Shear-lag concentration in a die shear test

Student: A die is pushed at one edge until its bond yields to the load. I divide the force by the bonded area and have the shear stress. What is there to derive?

Lecturer: That quotient is the mean. If the die compresses as it is pushed, the pushed end moves farther than the far end, and the bond layer is sheared unequally. We want the ratio of peak to mean shear stress. First the premises.

1. The die has length l along the push, thickness h and a constant width. The coordinate x runs from the pushed edge, x = 0, to the far edge, x = l.
2. The push is a force P per unit width, spread evenly over the end face at x = 0. The far end face is free.
3. The die is linearly elastic. Each cross-section moves along x as a plane, by a displacement u(x), positive in the direction of the push.
4. The layer has thickness t and shear modulus Gs. It adheres to the die above and to a rigid base below, and it carries load by shear.
5. Nothing varies across the width. Tilting of the die and peel of the layer are left out.

The axial stress σ in the die is positive in tension. The shear stress τ is positive when the layer pulls the die back, against the push.

Student: What modulus connects σ with the strain? You have a plate, not a thin rod.

Lecturer: Let E be the ratio of σ to du/dx under the side conditions of the plate: zero strain across the width and zero normal stress through the thickness. For a cubic crystal with its cube axes along the die's edges, these conditions give

σ = C11 εx + C12 εz,
0 = C12 εx + C11 εz.

The second line gives εz = −(C12/C11) εx. Put into the first, it yields

E = C11 − C12²/C11.   (1)

The derivation below needs E as a constant, whatever its value.

Student: Then start with the forces.

Lecturer: Cut out a slice of die between x and x + dx, of unit width. The material on its right exerts the force hσ(x + dx), the material on its left −hσ(x), and the layer −τ dx. Their sum is zero. Dividing by dx and letting dx go to zero, we get

h dσ/dx = τ.   (2)

The base does not move and the top of the layer moves with the die, so the shear strain of the layer is u/t. Hence

τ = Gs u/t.   (3)

With σ = E du/dx, equations (2) and (3) combine to

d²u/dx² = b² u,   b² = Gs/(E h t).   (4)

The unit of b is an inverse length, since Gs/E is a pure number and h t is an area.

Student: A second-order equation needs two conditions. You have one force.

Lecturer: And one free face. The push compresses the die, so hσ(0) = −P. At the far end σ(l) = 0. In terms of u:

du/dx = −P/(E h) at x = 0,   du/dx = 0 at x = l.   (5)

Write the general solution with its origin at the far end:

u = A cosh[b(l − x)] + B sinh[b(l − x)].

Its slope is −bA sinh[b(l − x)] − bB cosh[b(l − x)]. At x = l this equals −bB, so B = 0. At x = 0 it equals −bA sinh(bl), and the first condition in (5) gives

A = P/[E h b sinh(bl)].

Now use (3), with Gs/t = E h b² from (4):

τ(x) = P b cosh[b(l − x)]/sinh(bl).   (6)

Student: How do I know you haven't lost part of the load?

Lecturer: Integrate (6) over the bond. The integral of cosh[b(l − x)] from 0 to l is sinh(bl)/b, so the integral of τ is P. The layer returns the whole push to the base.

The mean shear stress is therefore P/l. The hyperbolic cosine grows with its positive argument, so τ is largest where l − x is largest, at the pushed edge:

τ(0) = P b coth(bl).   (7)

Dividing by P/l gives the result:

peak/mean = b l coth(b l),   b² = Gs/(E h t).   (8)

Student: My quotient must be right in some limit.

Lecturer: It is right in the limit bl → 0. Write y = bl. For small y,

y coth y = 1 + y²/3 + terms of order y⁴,

so the ratio tends to 1. For any y > 0 its slope is

d(y coth y)/dy = (sinh 2y − 2y)/(2 sinh² y).

This is positive because sinh 2y > 2y. The ratio starts at 1 and rises steadily. In the opposite limit coth y tends to 1, and the ratio approaches bl.

Student: Then I'll take a longer die. More area, less stress.

Lecturer: Less mean stress. The peak is another matter. At fixed P, equation (7) contains l through coth(bl), which falls toward 1 and stays above it. The peak thus stays above Pb, however long the die. For large bl, equation (6) becomes, at fixed bx,

τ(x) ≈ P b exp(−bx).

The load enters the base over a distance of order 1/b from the pushed edge, and added length beyond that region takes up little of it.

The peak shear stress is compared with the mean as the die is lengthened at fixed P and b, with both stresses plotted in units of Pb against bl. For the shortest dies shown the two curves nearly coincide. As the die grows longer the mean keeps falling, while the peak levels off at Pb.

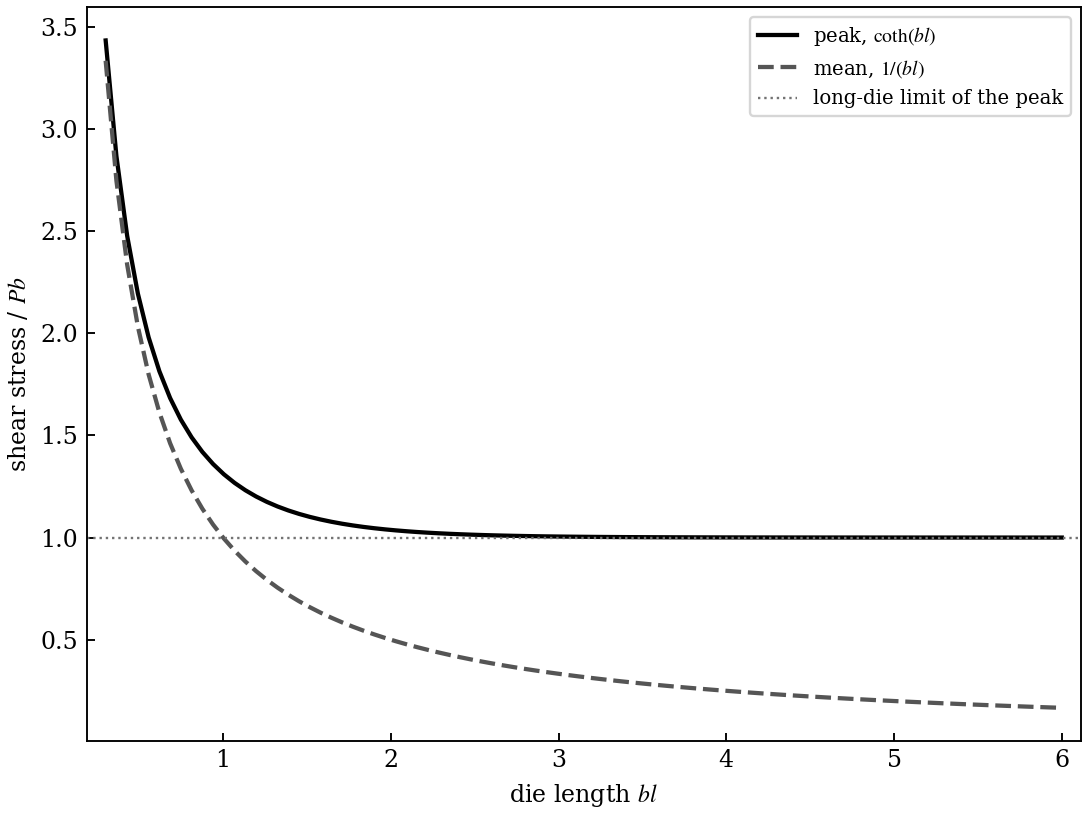

Student: So what does a measured mean stress say about the strength of the bond?

Lecturer: Add a premise: failure starts when the peak reaches a local shear strength τc. Setting (7) equal to τc gives the force per width at the start of failure, P = τc tanh(bl)/b. The mean stress at that moment is

P/l = τc tanh(bl)/(bl).

This is below τc for every bl > 0. Under this criterion, two dies of different length on the same bond give different mean stresses at the start of failure.

Student: I don't accept your peak, though. The end face of the layer is free. A free face carries no shear, so τ must be zero at the very edge, where you put its maximum.

Lecturer: The objection is correct for a continuous solid. The stress tensor is symmetric, so a shear stress τ(0) on horizontal planes would require an equal vertical traction on the end face, and a free face supplies none. Premise 4 replaces the layer by a bed of independent shear springs, which has no such condition. Equation (8) gives the peak of that model. It is not the stress at the corner point of a continuous layer.

Student: And the tilting you left out?

Lecturer: The push is spread evenly over the end face, so its resultant acts at height h/2 above the underside of the die. The layer's shear force P acts at the underside. Together they form a couple Ph/2 per unit width, which tends to lift the pushed edge. Balance requires normal tractions in the bond with zero resultant and an opposing moment Ph/2. Premise 5 omits these tractions and the deformation they cause, so (8) describes the shear stress alone.

Student: One more complaint. You let the layer shear but forbid the die to. Silicon isn't rigid in shear.

Lecturer: We can estimate what that costs. Let z be the height above the underside of the die, and let s(z) be the shear stress inside the die. Keep dσ/dx uniform through the thickness, equal to τ/h by (2). Horizontal equilibrium inside the die reads

dσ/dx + ds/dz = 0.

The top face is free, so s(h) = 0, and therefore s = τ(1 − z/h). Let G be the die's shear modulus in the x–z plane, which is C44 for the cube-axis orientation. Omit the slope of the vertical displacement. Then du/dz = s/G, and

u(z) = u(0) + (τ/G)[z − z²/(2h)].

The average of the bracket over the thickness is h/2 − h/6 = h/3. The layer feels the displacement of the underside, u(0) = τt/Gs. The average displacement of the section is thus

ū = τ[t/Gs + h/(3G)].

The axial force follows from the slope of ū, so ū obeys the same equation and end conditions as before, with t/Gs replaced by the bracket. The rate b becomes

k = b/√(1 + r),   r = h Gs/(3 G t),   (9)

and the ratio becomes kl coth(kl). Since k < b and y coth y rises with y, the die's own shear lowers the concentration in this estimate.

Student: Now numbers. Take a silicon die on glass frit.

Lecturer: Let the die be 10 mm long and 10 mm wide, thinned to 50 µm, on a frit layer of 20 µm. Its edges lie along the cube axes. For silicon, the compiled values listed by Oses 2018 are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. For the frit we assume a shear modulus of 25 GPa. The results therefore belong to this model frit.

Equation (1) gives E = 141 GPa. From (4), the decay length is 1/b = 75.1 µm, and bl = 133. Equation (8) then gives

peak/mean = 133.

A push of 50 N produces a mean shear stress of 0.500 MPa. The peak in the model is 66.6 MPa.

Student: Is the decay length long enough for your plane sections?

Lecturer: It exceeds the die thickness by a factor of 1.50 and the frit thickness by a factor of 3.75. Equation (4) also gives (bh)(bt) = Gs/E, here 0.177, so no choice of the two thicknesses makes both bh and bt arbitrarily small for this pair of moduli.

The die's own shear can be put in through (9). It gives r = 0.262, and the ratio falls from 133 to 119. With that estimate, the same push gives a peak of 59.3 MPa. In both versions the pushed edge carries more than a hundred times the mean shear stress.